# Appendix: Gibbs–Thomson shift of the dissolution potential and electrochemical Ostwald ripening

Metal particles on a common conductor exchange atoms without touching one another. A small particle dissolves, its electrons pass through the support, and ions are deposited on a larger particle. This appendix derives the size dependence of the equilibrium potential, the growth law of a single particle, and the long-time size distribution of the population.

## 1. Premises and conventions

1. The particles are spheres of a pure metal M with radius $r$, fixed molar volume $V_m$ and isotropic surface energy $\gamma$ independent of $r$. Each touches the support at a point. They neither move nor merge, and no new particles form.
2. The support is a conductor that takes no part in the reaction. Ohmic drops in the support and in the solution are set to zero, so all particles share one potential $E$, measured against a fixed reference electrode. No external current flows.
3. The one electrode reaction is $\mathrm{M}\rightleftharpoons \mathrm{M}^{n+}+n\,\mathrm{e}^-$. Anodic (dissolution) current is counted positive.
4. The solution is ideally dilute in $\mathrm{M}^{n+}$, with concentration $c$ far from the particles. An excess of inert salt lets these ions move by diffusion alone, with coefficient $D$. The concentration field around each particle is modelled as the steady field of an isolated sphere.
5. The current density follows the Butler–Volmer law with exchange current density $i_0$ and transfer coefficient $\alpha$. Rates are kept to first order in the departure from equilibrium.
6. The population is large enough to be described by a continuous size density. Its long-time form is self-similar, with a growing length scale and a finite total volume. At its largest size this density vanishes faster than any power of the distance to that size.

$F$ is the Faraday constant, $R$ the gas constant and $T$ the uniform temperature.

## 2. The equilibrium potential of a sphere

Let $dN_m$ moles of metal be added to a sphere. The volume grows by $dV=V_m\,dN_m=4\pi r^2dr$ and the area by $dA=8\pi r\,dr=2\,dV/r$. The free energy therefore changes by

$$dG=\mu_b\,dN_m+\gamma\,dA=\left(\mu_b+\frac{2\gamma V_m}{r}\right)dN_m ,$$

where $\mu_b$ is the chemical potential of the bulk metal. The bracket is the chemical potential $\mu(r)$ of metal in the sphere.

At equilibrium $\mu(r)=\tilde\mu_{\rm ion}+n\tilde\mu_e$. The electrochemical potential of the electrons is $\tilde\mu_e=\text{const}-FE$, and $\tilde\mu_{\rm ion}$ is the same for a sphere and for bulk metal in the same solution. Subtracting the bulk condition from that of the sphere gives $-nF[E(r)-E_b]=\mu(r)-\mu_b$, so that

$$\boxed{E(r)=E_b-\frac{2\gamma V_m}{nFr}}$$

The smaller the particle, the lower the potential at which it begins to dissolve.

## 3. The growth law of one particle

Let $c_s$ be the ion concentration at the surface of a particle. By the Nernst equation, the local equilibrium potential is $E(r)+(RT/nF)\ln(c_s/c)$, where $E(r)$ refers to the concentration $c$. The dimensionless overpotential is then

$$x'=\frac{nF}{RT}\left[E-E(r)\right]-\ln\frac{c_s}{c}\simeq x-\frac{c_s-c}{c},\qquad x=\frac{nF}{RT}\left[E-E(r)\right].$$

The Butler–Volmer law $i=i_0\left[e^{\alpha x'}-e^{-(1-\alpha)x'}\right]$ becomes $i=i_0x'$ to first order, because the two slopes $\alpha$ and $1-\alpha$ add up to 1. A first-order change of $i_0$ with $r$ or $c_s$ would be multiplied by $x'$. It is of second order, so $i_0$ is a constant here.

The steady field around an isolated sphere is $c+(c_s-c)\,r/\rho$ at distance $\rho$ from the centre. Its outward flux density at $\rho=r$ is $D(c_s-c)/r$, which must equal $i/(nF)$. Hence $(c_s-c)/c=ir/(nFDc)$, and insertion into $i=i_0x'$ gives

$$i=\frac{i_0\,x}{1+r/\Lambda},\qquad \Lambda=\frac{nFDc}{i_0}.$$

The absence of external current requires $\sum 4\pi r^2\,i=0$ over all particles. Since $i$ is a positive factor times $E-E(r)$, the potential $E$ is a weighted mean of the values $E(r)$ and lies below $E_b$. A critical radius $r^*$ can therefore be defined by $E=E(r^*)$, which gives

$$E-E(r)=\frac{2\gamma V_m}{nF}\left(\frac1r-\frac1{r^*}\right).$$

Dissolution removes $i/(nF)$ moles per unit area and time, so $dr/dt=-V_m i/(nF)$ and

$$\frac{dr}{dt}=\frac{K}{1+r/\Lambda}\left(\frac1{r^*}-\frac1r\right),\qquad \boxed{K=\frac{2\gamma V_m^2i_0}{nFRT}}$$

Particles larger than $r^*$ grow and smaller ones shrink. There are two limits:

- **Reaction control**, $r\ll\Lambda$: $\;dr/dt=K\,(1/r^*-1/r)$.
- **Diffusion control**, $r\gg\Lambda$: $\;dr/dt=(k/r)(1/r^*-1/r)$ with $k=K\Lambda=2\gamma V_m^2Dc/(RT)$.

The condition $\sum r^2i=0$ is equivalent to $\sum r^2\,dr/dt=0$. The total metal volume is therefore conserved, and $c$ stays constant. Under reaction control the condition reads $\sum(r^2/r^*-r)=0$, or $r^*=\langle r^2\rangle/\langle r\rangle$.

## 4. Scaled variables

Sections 4 to 6 treat reaction control. Let $u=r/r^*$ and use $\tau=\ln(r^{*2}/r_0^{*2})$ as a clock, where $r_0^*$ is the initial critical radius. This is allowed because $r^*$ grows. With $d\tau=d(r^{*2})/r^{*2}$, differentiation of $u=r/r^*$ gives

$$\frac{du}{d\tau}=v(u)=g\left(1-\frac1u\right)-\frac u2,\qquad g=\frac{K}{d(r^{*2})/dt}>0 .$$

The first term is the growth law, and the second comes from the growing unit of length.

Let $N$ be the number of particles and $p(u)$ their normalised density in $u$. Self-similarity means that $p$ does not depend on $\tau$. The total volume is proportional to $N r^{*3}\int u^3p\,du$, so its conservation gives $N\propto r^{*-3}\propto e^{-3\tau/2}$. The continuity equation $\partial_\tau(Np)+\partial_u(Npv)=0$ then becomes

$$\frac{d}{du}(p\,v)=\frac32\,p .$$

Written out, it contains $g$ as a factor of $d[p(1-1/u)]/du$, while all other terms are independent of $\tau$. This derivative does not vanish identically: conservation of volume requires both growing and shrinking particles, so $p(1-1/u)$ takes both signs and is not a constant. Hence $g$ is constant, and $r^{*2}$ grows linearly in time with slope $K/g$. The value of $g$ remains to be found.

## 5. Selection of the growth rate

Write $v=-Q/(2u)$ with $Q(u)=u^2-2gu+2g$, and let $q=-pv=pQ/(2u)$ be the flux towards smaller $u$. The continuity equation becomes

$$\frac{dq}{du}=-\frac32\,p=-\frac{3u}{Q}\,q .$$

The roots of $Q$ are $u_{1,2}=g\mp\sqrt{g^2-2g}$. Three cases arise.

**Case $g<2$.** $Q$ has no real root and is positive. The equation for $q$ is linear with a regular coefficient, so $q$ vanishes nowhere on $u>0$. At large $u$ the coefficient $3u/Q$ differs from $3/u$ by a term of order $1/u^2$, which has a finite integral. Hence $q\propto u^{-3}$ and $p=2uq/Q\propto u^{-4}$. The volume integral $\int u^3p\,du$ then diverges logarithmically, against premise 6.

**Case $g>2$.** There are two roots $0<u_1<u_2$. Since $v(u_1)=0$, a particle with $u\ge u_1$ never falls below $u_1$, and the number of such particles does not decrease. Self-similarity, however, demands that this number fall as $e^{-3\tau/2}$. It must therefore be zero, and $p$ ends at $u_1$. Near this edge

$$\frac{1}{q}\frac{dq}{du}\simeq-\frac{3u_1}{(u_2-u_1)(u_1-u)},\qquad q\propto(u_1-u)^{a},\quad a=\frac{3u_1}{u_2-u_1}.$$

Because $p=2uq/Q$, the density behaves as $(u_1-u)^{a-1}$. This is a finite power, which premise 6 excludes.

**Case $g=2$.** The roots merge at $u=2$, and $Q=(2-u)^2$. The argument on particle numbers applies again, so $p=0$ for $u\ge2$. The solution found in Section 6 vanishes at $u=2$ faster than any power.

The premises thus select $g=2$, and

$$\boxed{r^{*2}=r_0^{*2}+\frac{K t}{2}},\qquad r_{\max}=2r^* .$$

For $Kt\gg r_0^{*2}$ this becomes $r^{*2}\simeq Kt/2$, as long as the radii remain far below $\Lambda$.

The premise on the edge is needed for this choice. For example, $g=9/4$ gives $u_1=3/2$, $u_2=3$ and $a=3$, a self-similar density that conserves volume but ends as the square of the distance to its edge.

## 6. The size distribution and its mean

With $g=2$ and the decomposition $u=2-(2-u)$,

$$\frac{d\ln q}{du}=-\frac{3u}{(2-u)^2}=-\frac{6}{(2-u)^2}+\frac{3}{2-u}.$$

Integration gives $\ln q=-6/(2-u)-3\ln(2-u)+\text{const}$, so $q$ vanishes at $u=2$. Integrating $dq/du=-\tfrac32p$ from 0 to 2 and using the normalisation of $p$ gives $q(0)=3/2$, which fixes the constant:

$$q=\frac{12}{(2-u)^3}\exp\left(-\frac{3u}{2-u}\right).$$

Since $p=2uq/(2-u)^2$, Wagner's distribution follows:

$$\boxed{p(u)=\frac{24\,u}{(2-u)^5}\exp\left(-\frac{3u}{2-u}\right)},\qquad 0<u<2 .$$

The fraction of particles larger than $u$ is the integral of $p$ from $u$ to 2, which equals $\tfrac23q(u)$:

$$S(u)=\frac{8}{(2-u)^3}\exp\left(-\frac{3u}{2-u}\right).$$

For the moments, substitute $s=u/(2-u)$. Then $u=2s/(1+s)$, $2-u=2/(1+s)$ and $du=2\,ds/(1+s)^2$, so that

$$p\,du=3s(1+s)^2e^{-3s}\,ds,\qquad 0<s<\infty .$$

With $\int_0^\infty s^me^{-3s}ds=m!/3^{m+1}$, the normalisation and the first two moments are

$$\int p\,du=\frac13+\frac49+\frac29=1,$$

$$\langle u\rangle=\int_0^\infty6s^2(1+s)e^{-3s}ds=\frac49+\frac49=\frac89,$$

$$\langle u^2\rangle=\int_0^\infty12s^3e^{-3s}ds=\frac89 .$$

The mean radius is therefore

$$\boxed{\langle r\rangle=\frac89\,r^*}$$

The equality $\langle u^2\rangle=\langle u\rangle$ is the condition $r^*=\langle r^2\rangle/\langle r\rangle$ of Section 3, so the distribution carries no net current.

The size density peaks at the critical radius, $u=1$, and falls more steeply towards large particles than towards small ones. The plot shows Wagner's distribution $p(u)$ for reaction control, with $g=2$, against the scaled radius. The mean, $\langle u\rangle=8/9$, lies slightly below the peak, and the density is already close to zero well before the limit $u=2$.

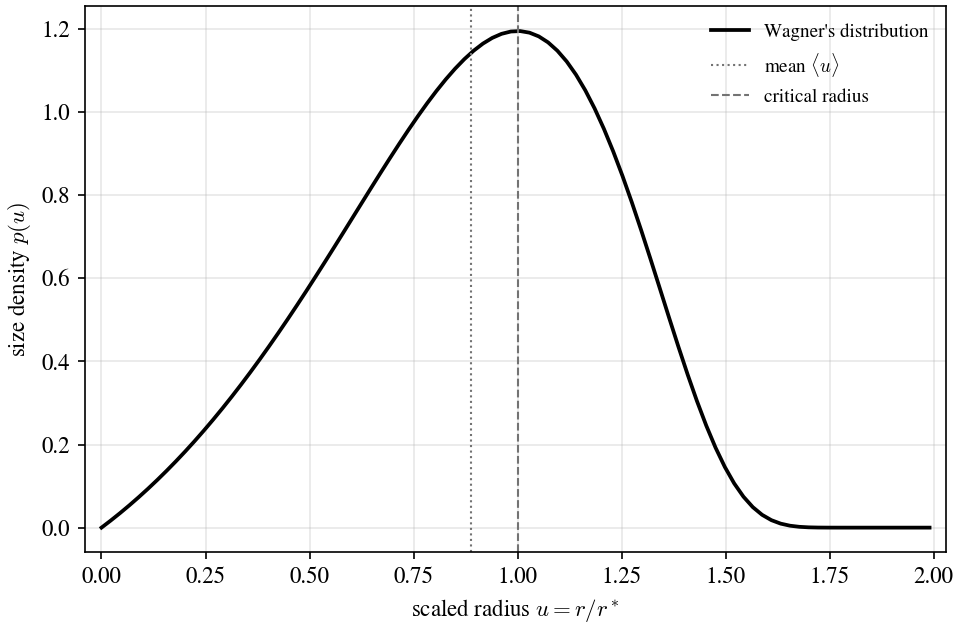

## 7. Loss of surface area

The total area is $A=4\pi N r^{*2}\langle u^2\rangle$. With $N\propto r^{*-3}$ and constant $\langle u^2\rangle$,

$$A\propto\frac1{r^*},\qquad A\propto t^{-1/2}\quad\text{(reaction control)}$$

at long times.

Under diffusion control the scaled velocity is obtained in the same way from $dr/dt=(k/r)(1/r^*-1/r)$:

$$\frac{du}{d\tau}=\frac hu\left(1-\frac1u\right)-\frac u2,\qquad h=\frac{k}{r^*\,d(r^{*2})/dt}.$$

Self-similarity again requires a constant factor $h$, by the argument of Section 4 with $(1-1/u)/u$ in place of $1-1/u$. Since $r^*\,d(r^{*2})/dt=\tfrac23\,d(r^{*3})/dt$,

$$r^{*3}=r_0^{*3}+\frac{3kt}{2h}.$$

Volume conservation again gives $A\propto1/r^*$, and at long times

$$A\propto t^{-1/3}\quad\text{(diffusion control)}.$$

The area falls with a larger exponent under reaction control.

## 8. Illustration: silver islands on a conducting oxide

Consider silver contact islands on a conducting oxide layer, at open circuit in a solution of a silver salt with $\mathrm{Ag}^+$ ions, so that $n=1$. The temperature is 298 K, the ion concentration 100 mol/m³ and the initial critical radius 100 nm. The islands start with Wagner's distribution.

The model uses four assumed parameters: a surface energy of 1 J/m², a molar volume of 10 cm³/mol, an exchange current density of 10 A/m² and a diffusion coefficient of 10⁻⁹ m²/s. The results below belong to this model.

**Potential shift.** An island of the initial critical radius has an equilibrium potential 2.07 mV below that of bulk metal. The support takes this potential.

**Rate.** The rate constant is $K=$ 8.37 nm²/s. Doubling $r^*$ requires $4r_0^{*2}-r_0^{*2}=Kt/2$, so

$$t_2=\frac{6\,r_0^{*2}}{K},$$

which is 7170 s. The changes over this time are:

| Quantity | Start | After $t_2$ |
|---|---|---|
| Critical radius $r^*$ (nm) | 100 | 200 |
| Mean radius $8r^*/9$ (nm) | 88.9 | 178 |
| Largest radius $2r^*$ (nm) | 200 | 400 |
| $E-E_b$ (mV) | −2.07 | −1.04 |
| Relative number of islands | 1 | 1/8 |
| Relative surface area | 1 | 1/2 |

**Reaction control.** The crossover length $\Lambda$ is 965 µm. Even the largest island at $t_2$ has $r/\Lambda=$ 4.1 × 10⁻⁴, so diffusion slows it by less than a thousandth.

**Linear kinetics.** The overpotential of an island is $x=\ell\,(1/r-1/r^*)$ with $\ell=2\gamma V_m/(RT)=$ 8.07 nm. At the start, $x$ exceeds 1 for $u<\ell/(r_0^*+\ell)$. By $S(u)$ this holds for 0.22 % of the islands. The model applies the linear law to them as well.

**Fixed molar volume.** If the surface stress equals $\gamma$, the pressure inside an island exceeds that outside by $P=2\gamma/r$. To first order in $P/B$, with $B$ the bulk modulus, the shift of the chemical potential is

$$\int_0^PV_m\left(1-\frac{P'}B\right)dP'=V_mP\left(1-\frac{P}{2B}\right).$$

For a cubic crystal $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values for silver, $C_{11}=$ 123.99 GPa and $C_{12}=$ 93.67 GPa (listed by Blaschke), give $B=$ 104 GPa. At the initial critical radius compression lowers the potential shift by the fraction $P/(2B)=$ 9.6 × 10⁻⁵.